True temperature error on a furnace ramp with a lagging thermocouple

Result

A PI loop drives a self-regulating furnace along the setpoint r = Rt and reads the temperature through a sensor of unit gain and lag τ_s. If the loop is stable and linear, the true temperature error δ = T − r tends to

δ∞ = R[τ_s − Ti/(K Kc)].

Positive δ means that the furnace is hotter than the setpoint. The sensor lag pushes the error up, and the finite integral action pushes it down. This page derives the result, then takes each parameter to its small and large limits.

Model and conventions

T, r and the thermocouple reading m are measured from the furnace temperature at zero heater power. All signals are zero at t = 0, and R is constant afterwards. The heater power u stays within its limits.

Furnace: τ dT/dt + T = K u
Sensor: τ_s dm/dt + m = T
Controller: u = Kc[e + (1/Ti)∫e dt], with e = r − m

K has the unit K/W and Kc the unit W/K, so the loop gain g = K Kc is a pure number. We take g, Ti, τ and τ_s positive.

Derivation

With s the Laplace variable, eliminating u and m gives

δ(s) = (R/s) [gτ_s(Ti s + 1) − Ti(τs + 1)(τ_s s + 1)] / D(s),
D(s) = Ti s(τs + 1)(τ_s s + 1) + g(Ti s + 1).

If all roots of D have negative real parts, the final value theorem applies. The limit of s δ(s) at s → 0 is R(gτ_s − Ti)/g, which is the result.

The two terms have separate origins:

• On the settled ramp m rises at the rate R, so T − m = Rτ_s.
• The power must rise at the rate R/K. The settled e is constant, so the integral term alone supplies this rise: Kc e/Ti = R/K. Hence m − r = −RTi/g.

The recorder shows the second part. The true error is the sum of both.

Dimensional analysis

The eight quantities δ, R, t, K, Kc, Ti, τ and τ_s involve three independent dimensions: temperature, time and power. They form five dimensionless groups:

δ/(Rτ_s), t/τ_s, g, Ti/τ_s, τ/τ_s.

On the settled ramp t drops out. So does τ, because the term τ dT/dt = τR calls for a constant extra power, which the integrator supplies. The derivation also merges g and Ti/τ_s into one group:

λ = Ti/(gτ_s), δ∞ = Rτ_s(1 − λ).

Dimensional analysis alone does not give this merger.

Stability sets the accessible range

Expanded, D(s) = Tiττ_s s³ + Ti(τ + τ_s)s² + Ti(1 + g)s + g. All coefficients are positive, so the Routh criterion leaves one condition:

Ti > Ti,min = [g/(1 + g)] τ_p, with τ_p = ττ_s/(τ + τ_s).

At zero settled error, Ti = gτ_s, and the condition becomes (1 + g)(τ + τ_s) > τ. This holds for every positive g, so the zero-error setting is stable throughout the model.

Regimes of each parameter

1. Ramp rate R

The error is proportional to R at every time, because the equations are linear and start from rest. Small R brings no new regime. Large R ends at the heater limit P_max. At the end of a ramp of height H, once settled, the power is

u = [H + R(τ + τ_s − Ti/g)]/K.

When the bracket multiplying R is positive and H < K P_max, this power stays below P_max for

R < R_max = (K P_max − H)/(τ + τ_s − Ti/g).

2. Loop gain g, with Ti and the lags fixed

Small g: δ∞ = −(RTi/g)(1 − 1/λ). The leading error grows as 1/g, and the correction is +Rτ_s. The loop also slows down. Put s = −g/Ti + cg² into D(s)/Ti = 0. The terms of order g² give c = 1/Ti − (τ + τ_s)/Ti², so the slowest relaxation time is

t_slow = Ti/g + Ti − τ − τ_s + O(g).

Its leading term is the same Ti/g that sets the error.

Large g: δ∞ = Rτ_s − RTi/g. The error saturates at Rτ_s, and more gain cannot remove it. This limit is accessible if Ti ≥ τ_p. For smaller Ti the gain must stay below Ti/(τ_p − Ti).

For Ti > τ_p one root of D approaches −1/Ti. Inserting s = −1/Ti + b/g gives b = (1 − τ/Ti)(1 − τ_s/Ti)/Ti. The three roots sum to −1/τ_p, so the other two have real parts tending to −(1/τ_p − 1/Ti)/2. Their product grows as g/(ττ_s), so they form an oscillating pair with angular frequency approaching √(g/(ττ_s)).

3. Integral time Ti, with g and the lags fixed

Large Ti: δ∞ = −RTi/g + Rτ_s. The leading error is linear in Ti.

Small Ti: the stability floor comes before Ti = 0. Setting Ti = Ti,min + ΔTi gives

δ∞ = Rτ_s[1 − τ/((1 + g)(τ + τ_s))] − RΔTi/g.

The first term is positive and less than Rτ_s. It is the upper bound on the settled error at fixed g, approached as the loop reaches the edge of stability.

4. Sensor lag τ_s, with the controller fixed

Small τ_s: δ∞ → −RTi/g, with correction +Rτ_s. The true error then approaches the recorded one.

Large τ_s: the leading term is Rτ_s, with correction −RTi/g. If Ti ≥ gτ/(1 + g), every τ_s is stable. Otherwise the sensor lag must stay below

τ_s,max = Tiτ(1 + g)/[gτ − Ti(1 + g)].

5. Furnace time constant τ

The settled error does not depend on τ, but the approach to it does.

Small τ: two roots tend to the solutions s₀ of τ_s s² + (1 + g)s + g/Ti = 0. If these are distinct, first-order perturbation of D(s)/Ti = 0 shifts each by

Δs = −τs₀²(τ_s s₀ + 1)/(2τ_s s₀ + 1 + g).

Large τ: two roots scale as τ^(−1/2). The leading balance τs² + g/Ti = 0 gives an oscillation at ω = √(g/(Tiτ)). The next order gives its decay rate,

(1 + g − gτ_s/Ti)/(2τ).

The settling time therefore grows in proportion to τ, provided Ti > gτ_s/(1 + g).

6. Time t since the start of the ramp

At first the furnace has not moved, so δ ≈ −Rt. The initial power is KcRt, and τ dT/dt = gRt to leading order. Hence

δ = −Rt + gRt²/(2τ) + O(t³).

Late times give δ∞ plus terms that decay with the roots of D. The longest decay time t_d sets how slowly the last of these terms dies out.

Where the crossovers lie

• λ = 1: the two contributions cancel. This happens at g* = Ti/τ_s, or at Ti* = gτ_s, or at τ_s* = Ti/g, depending on which parameter is varied. For λ > 1 the furnace runs behind the setpoint; for λ < 1 it runs ahead.
• λ = 1/2: the true and recorded errors have equal size and opposite sign. For smaller λ the true error is larger than the recorded one.
• Chosen tolerance ε: the correction is at most a fraction ε of the leading term for λ ≤ ε (sensor regime) or λ ≥ 1/ε (integral regime).

The cancellation depends on the loop gain. If g rises by a fraction q from g*, the error becomes Rτ_s q/(1 + q).

Numbers for a ramp at 10 K/min

The ramp height is H = 600 K. The furnace is a model with these assumed parameters:

K = 0.08 K/W
τ = 600 s
τ_s = 20 s
Kc = 50 W/K
Ti = 300 s
P_max = 10000 W

They give g = 4 and λ = 3.75. The error budget on the settled ramp is:

Sensor part, Rτ_s: 3.33 K
Recorded error, −RTi/g: −12.5 K
True error, δ∞: −9.17 K

The model furnace runs behind the setpoint, by less than the recorder suggests.

The ramp lasts 3600 s, and the longest decay time is t_d = 218 s. Integrating the three model equations to the end of the ramp gives δ = −9.17 K, in agreement with the settled value. The final power is 8640 W, below P_max. For the same height and controller, R_max = 22.0 K/min.

Crossovers, varying one parameter at a time:

g* = 15
Ti* = 80 s
τ_s* = 75 s

Stability limits, again one at a time:

Ti,min = 15.5 s
τ_s,max = 1000 s

Here Ti exceeds τ_p = 19.4 s, so every positive loop gain is stable. With a tolerance ε = 0.1, a scan of g at fixed Ti reads:

Regime | g | recorded error (K) | true error (K)
Edge of integral regime | 1.50 | −33.3 | −30
Present setting | 4 | −12.5 | −9.17
Cancellation | 15 | −3.33 | 0
Equal sizes | 30 | −1.67 | 1.67
Edge of sensor regime | 150 | −0.333 | 3

At cancellation the recorder still shows the furnace behind by Rτ_s. Raising the gain further to shrink that reading makes the furnace run hot. A rise of g by the fraction q = 0.1 from g* produces a true error of 0.303 K.

The true error crosses zero at g* = 15, while the recorded error stays negative at every gain. Both settled errors are plotted against the loop gain g, with R = 10 K/min, Ti = 300 s and τ_s = 20 s held fixed. Towards large g the recorded error approaches zero and the true error approaches Rτ_s = 3.33 K.

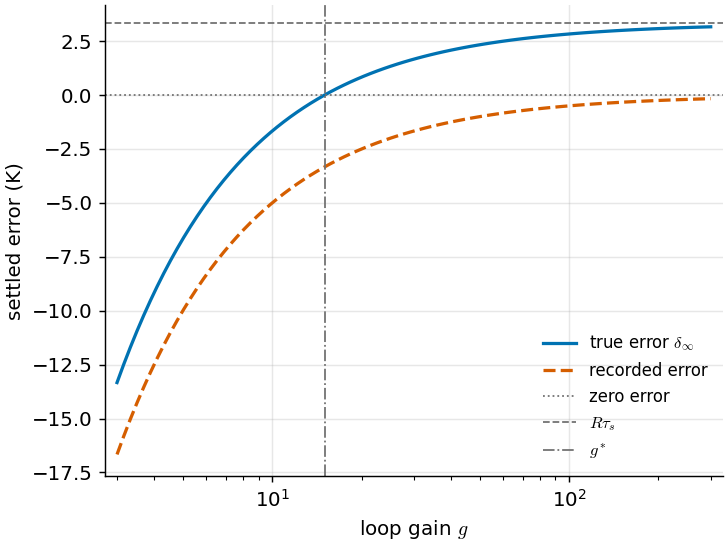

